LOWER YIELD STRESS OF SILICON FROM DISLOCATION MULTIPLICATION
A two-variable model with a closed stress–strain curve

1. Model and conventions

State variables: resolved shear stress τ and mobile dislocation density N (line length per volume). One slip system. All rates are slip shear rates.

Premises:
(a) Plastic rate: γ̇ = N b v, with Burgers vector length b.
(b) Dislocation speed, linear in the effective stress: v = B τₑ exp(−U/kT).
(c) Effective stress: τₑ = τ − A√N > 0. The term A√N is the back stress of the dislocations on each other.
(d) Multiplication: dN/dt = K N v τₑ.
(e) γ̇ and T are fixed. The elastic strain rate is set to zero, so the plastic rate equals the imposed rate.
(f) A, B, U, K are positive constants, independent of T.

Lower yield stress τ_ly: the minimum of τ along the deformation.

Setting: a model silicon wafer at 1100 °C (T = 1373.15 K), with γ̇ = 10⁻⁶ s⁻¹, taken at one instant of a furnace ramp.

Assumed parameters:
b = 0.38 nm
A = 4 N/m
B = 10⁻³ m/(s Pa)
U = 2.2 eV
K = 3 × 10⁻⁴ m/N
starting density N₀ = 10⁴ cm⁻²

All stresses, densities and strains below are therefore those of the model.

2. Stress as a function of density

Insert (b) in (a) and solve for τₑ:

τₑ = C/N, with C = γ̇ exp(U/kT)/(bB).

Hence

τ(N) = A√N + C/N.

Few dislocations must move fast, which needs a large τₑ. Many dislocations produce a large back stress. The sum has a minimum between these two limits.

Derivative:

dτ/dN = A/(2√N) − C/N².

It vanishes at one density,

N* = (2C/A)^(2/3),

is negative below N* and positive above it. So N* is the global minimum.

At N*: C/N* = A√N*/2. The effective stress is half the back stress, and

τ_ly = (3/2) A√N* = (3/2)(2A²C)^(1/3).

Equivalently A√N* = 2τ_ly/3. Writing out C:

τ_ly = (3/2) [2A²γ̇/(bB)]^(1/3) exp[U/(3kT)].

The sum τ(N) = A√N + C/N and its two terms are plotted against density for 1100 °C and γ̇ = 10⁻⁶ s⁻¹, with the assumed parameters of section 1. The falling effective stress and the rising back stress give the total a single minimum, which touches the level τ_ly. It lies to the right of the crossing of the two terms, where the back stress is already the larger one.

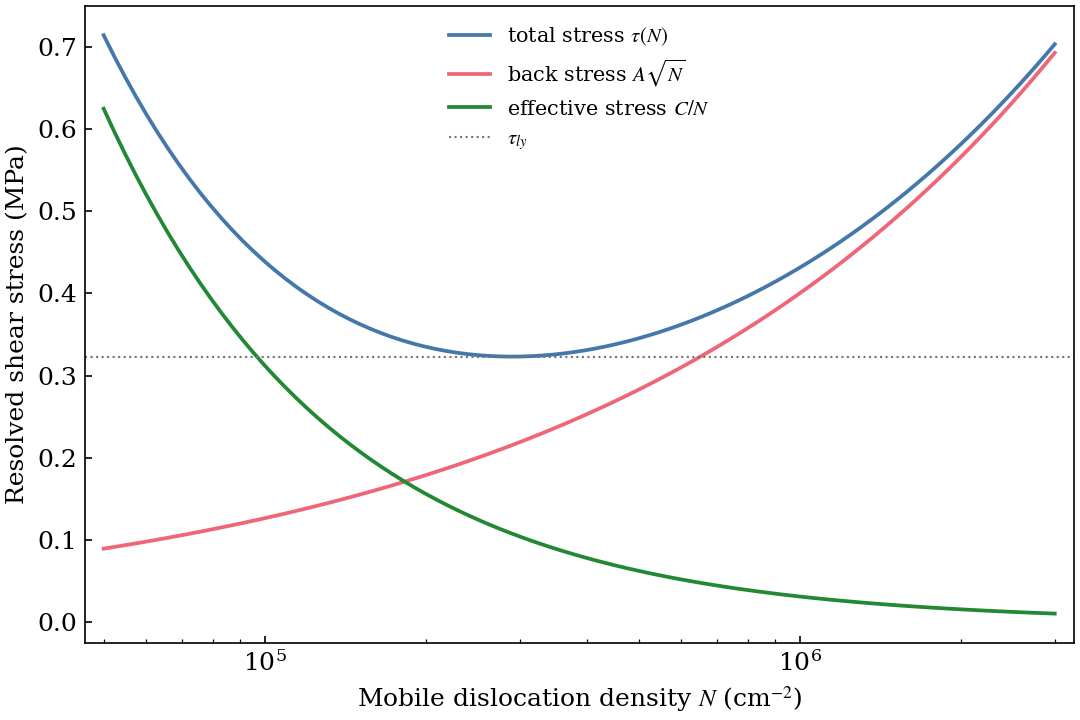

Numbers at 1100 °C:
C = 3.12 × 10¹⁴ Pa/m²
N* = 2.90 × 10⁵ cm⁻²
back stress A√N* = 0.215 MPa
effective stress C/N* = 0.108 MPa
τ_ly = 0.323 MPa

3. Reduced form

Put x = N/N*. Then

τ/τ_ly = (2√x + 1/x)/3.

No parameter is left. Contributions in units of τ_ly:

x = 1/4: back stress 1/3, effective stress 4/3, total 5/3, or 0.539 MPa.
x = 1: back stress 2/3, effective stress 1/3, total 1, or 0.323 MPa.
x = 4: back stress 4/3, effective stress 1/12, total 17/12, or 0.458 MPa.

4. Multiplication carries the crystal through the minimum

Divide (d) by (a):

dN/dγ = K τₑ/b = KC/(bN).

Separate and integrate from N₀ at γ = 0:

N² = N₀² + 2KCγ/b.

This gives the whole stress–strain curve in closed form:

τ(γ) = A (N₀² + 2KCγ/b)^(1/4) + C (N₀² + 2KCγ/b)^(−1/2).

Since N grows without bound, a crystal that starts with N₀ < N* passes through N*. Its stress first falls, reaches τ_ly, then rises. The minimum lies at

γ_ly = b(N*² − N₀²)/(2KC).

Numbers:
starting stress τ(N₀) = 3.16 MPa
strain at the minimum γ_ly = 1.70 %
time to the minimum γ_ly/γ̇ = 1.70 × 10⁴ s

The starting density and K enter γ_ly. Neither enters τ_ly. The lower yield stress has lost the memory of the starting density, provided N₀ < N*.

5. General stress exponent

Replace (b) by v = B τₑ^m exp(−U/kT), with m > 0. B now has the unit m/(s Pa^m). With C = γ̇ exp(U/kT)/(bB) as before,

τ(N) = A√N + (C/N)^(1/m).

Stationary point:

A/(2√N) = τₑ/(mN), so τₑ = (m/2) A√N.

Add the back stress:

τ_ly = [(m + 2)/2] A√N*, that is, A√N* = 2τ_ly/(m + 2).

Solve for the back stress. From C/N* = τₑ^m and N* = (A√N*)²/A²,

A²C = (m/2)^m (A√N*)^(m+2).

Therefore

τ_ly = [(m + 2)/2] (2/m)^(m/(m+2)) [A²γ̇/(bB)]^(1/(m+2)) exp{U/[(m + 2)kT]}.

Proof that it is the global minimum. With x = N/N*,

τ/τ_ly = [2√x + m x^(−1/m)]/(m + 2).

This is a weighted arithmetic mean of √x and x^(−1/m), with weights 2/(m + 2) and m/(m + 2). The weighted geometric mean of the same two numbers is

x^(1/(m+2)) · x^(−1/(m+2)) = 1.

The arithmetic mean is at least the geometric mean, with equality when √x = x^(−1/m), hence at x = 1. So τ ≥ τ_ly for every N.

Multiplication law (d) again gives dN/dγ = Kτₑ/b > 0. Integration yields

N^(1+1/m) = N₀^(1+1/m) + (1 + 1/m) K C^(1/m) γ/b,

so N passes through N* for every m > 0 if N₀ < N*.

Comparison of the general statement with the small model:

Back-stress share A√N*/τ_ly: general 2/(m + 2); model 2/3.
Effective-stress share: general m/(m + 2); model 1/3.
Exponent of γ̇: general 1/(m + 2); model 1/3.
Energy in the exponential of τ_ly: general U/(m + 2); model U/3 = 0.733 eV.

The model is the case m = 1 of the general result, prefactor included.

Origin of m + 2: the rate at fixed T scales as N τₑ^m. At the minimum, √N and τₑ are both proportional to τ_ly. N supplies two powers of stress and the speed supplies m.

6. Rate and temperature

In the model, a tenfold rate at fixed T multiplies τ_ly by 10^(1/3) = 2.15.

At fixed γ̇,

d ln τ_ly/dT = −U/(3kT²).

At 1100 °C this is −0.45 % per kelvin.

Lower yield stress at the same γ̇:
1000 °C: 0.526 MPa
1100 °C: 0.323 MPa
1200 °C: 0.212 MPa

Use in a ramp. The curve τ(γ) of section 4 needs fixed T. The inequality τ ≥ τ_ly does not: it compares all densities at one instant. At each instant of the ramp, with the T and plastic rate of that instant, no density carries this rate at a stress below τ_ly(T, γ̇).

7. The same optimum at given stress

Now let τ be given, and ask for the largest plastic rate. Put s = A√N. For general m,

γ̇ = (bB/A²) exp(−U/kT) s²(τ − s)^m.

Setting the derivative of 2 ln s + m ln(τ − s) to zero gives

2/s = m/(τ − s), so s = 2τ/(m + 2).

This is the condition of section 5 again. The logarithm is concave in s, so the point is a maximum. For m = 1,

γ̇_max = (4/27)(bB/A²) τ³ exp(−U/kT).

For an assumed resolved stress of 1 MPa at 1100 °C:
γ̇_max = 2.96 × 10⁻⁵ s⁻¹
density at the maximum N = 2.78 × 10⁶ cm⁻²

Solving γ̇_max = γ̇ for τ returns τ_ly. Least stress at given rate and greatest rate at given stress are one relation.

8. Elastic strain restored

Drop the second part of (e). Let γ̇ be the imposed total rate, γ̇ₚ the plastic rate and M > 0 the shear stiffness of the loaded crystal:

dτ/dt = M(γ̇ − γ̇ₚ).

Consider a minimum of τ in time reached after the start of loading, where dτ/dt = 0. There γ̇ₚ = γ̇. The point lies on the curve τ(N) of section 5, and its stress is at least τ_ly.

The side of N* follows from the second derivative. At dτ/dt = 0,

d²τ/dt² = −M (∂γ̇ₚ/∂N) (dN/dt).

A minimum needs d²τ/dt² ≥ 0. Since dN/dt > 0, this requires ∂γ̇ₚ/∂N ≤ 0, that is, τₑ ≤ (m/2)A√N. On the curve this means N ≥ N*.

The case N = N* is excluded. There ∂γ̇ₚ/∂N = 0, so d²τ/dt² = 0 and

d³τ/dt³ = −M (∂²γ̇ₚ/∂N²) (dN/dt)².

By section 7, ln γ̇ₚ at given τ has the second derivative −2/s² − m/(τ − s)² < 0 in s = A√N. At the stationary point this makes ∂²γ̇ₚ/∂N² < 0, so d³τ/dt³ > 0: the stress has a rising inflection, not a minimum. Such a minimum therefore has N > N*, and its stress is above τ_ly.

So with elastic strain the closed formula is a strict lower bound on the stress at any minimum reached after the start of loading, where dτ/dt = 0. With zero elastic strain rate, as in (e), and N₀ < N*, it is the lower yield stress itself.

9. Exercise

Take m = 2. Find the back-stress share, the rate exponent, and the factor by which τ_ly changes when γ̇ rises 16-fold at fixed T.

Solution. The share is 2/4 = 1/2, so back stress and effective stress are equal. The rate exponent is 1/4. The factor is 16^(1/4) = 2. In the linear model the same change of rate gives 16^(1/3) = 2.52.